## Temperature and charge of a tin-vapour pinch from its current and line densities

**Problem.** A discharge in tin vapour forms a long, static, axisymmetric plasma column. The readings below were made for this exercise and rounded as data are. The line densities are numbers of particles per unit length, integrated over the cross-section. The uncertainties are standard deviations of independent errors.

| Quantity | Value | Uncertainty |
|---|---|---|
| Current $I$ | 5.0 kA | 0.1 kA |
| Ion line density $N_i$ | 2.4 × 10¹⁶ m$^{-1}$ | 2 × 10¹⁵ m$^{-1}$ |
| Free-electron line density $N_e$ | 2.3 × 10¹⁷ m$^{-1}$ | 10¹⁶ m$^{-1}$ |

Electrons and ions share one temperature $T$, uniform over the column, and obey the ideal-gas law. The plasma is quasi-neutral, the current is axial, no axial magnetic field is present, and the pressure vanishes at the column edge $r=a$, which encloses the whole current. Infer $T$ and the mean ion charge number $Z$, with their uncertainties and correlation.

**Force balance.** In SI units, let $\mathcal I(r)$ be the current within radius $r$. Then

$$\frac{dp}{dr}=-J_zB_\theta,\qquad B_\theta=\frac{\mu_0\mathcal I}{2\pi r},\qquad J_z=\frac{1}{2\pi r}\frac{d\mathcal I}{dr}.$$

Integration by parts, with $p(a)=0$, gives

$$\int_0^a 2\pi r\,p\,dr=-\pi\int_0^a r^2\frac{dp}{dr}\,dr=\frac{\mu_0}{4\pi}\int_0^a\mathcal I\,\frac{d\mathcal I}{dr}\,dr=\frac{\mu_0I^2}{8\pi}.$$

Since $p=(n_i+n_e)k_BT$, the left side is $(N_i+N_e)k_BT$. Quasi-neutrality gives $N_e=ZN_i$, where $Z$ is averaged over all ions. Hence the Bennett relation

$$\mu_0I^2=8\pi N_i(1+Z)k_BT$$

holds for any radial density profile compatible with these premises.

**Inversion.** The current and $N_i$ fix the product $(1+Z)T$; the electron line density separates its factors:

$$Z=\frac{N_e}{N_i},\qquad k_BT=\frac{\mu_0I^2}{8\pi(N_i+N_e)}.$$

The data give $Z=$ 9.6 and $k_BT=$ 30.7 eV.

**Errors.** Write $u_I,u_i,u_e$ for the relative uncertainties of $I,N_i,N_e$, and let $w=1/(1+Z)$. To first order,

$$\frac{\delta T}{T}=2\frac{\delta I}{I}-w\frac{\delta N_i}{N_i}-(1-w)\frac{\delta N_e}{N_e},\qquad
\frac{\delta Z}{Z}=\frac{\delta N_e}{N_e}-\frac{\delta N_i}{N_i}.$$

Independence of the three errors removes the cross terms between them, so the relative variances and covariance are

$$u_T^2=4u_I^2+w^2u_i^2+(1-w)^2u_e^2,\qquad u_Z^2=u_i^2+u_e^2,$$

$$c_{TZ}=w\,u_i^2-(1-w)\,u_e^2.$$

The terms $2u_I$, $w u_i$ and $(1-w)u_e$ are 4.0 %, 0.79 % and 3.9 %. The ion line density has the largest relative uncertainty of the three data, yet contributes least to the uncertainty of $T$, because its error is weighted by $w$. In $Z$ it enters with full weight and dominates.

The plot below shows $u_T$ and $u_Z$ against $u_i$, with $N_i$ and $N_e$ at their measured values and with $u_I=$ 2.0 % and $u_e=$ 4.3 % held fixed. The curve for $T$ stays almost flat while that for $Z$ climbs steeply, so a better ion reading would sharpen $Z$ but hardly $T$.

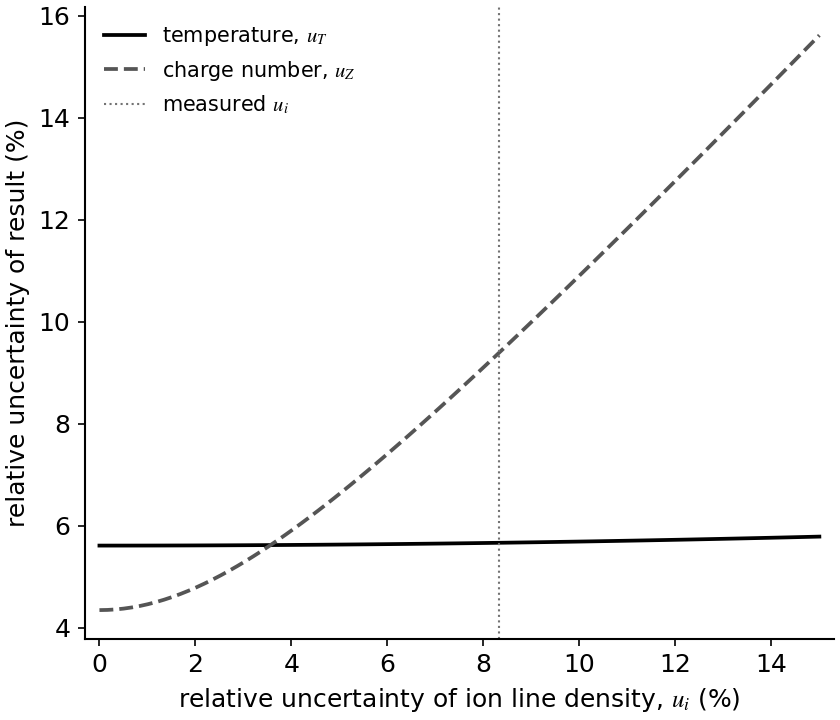

**Result.**

- $k_BT=$ 30.7 ± 1.7 eV
- $Z=$ 9.6 ± 0.9
- correlation coefficient $c_{TZ}/(u_Tu_Z)=$ −0.20

The correlation is negative because $(1-w)u_e^2>w u_i^2$: an overestimate of $N_e$ raises the inferred $Z$ and lowers the inferred $T$, and this outweighs the ion error, which shifts both in the same direction.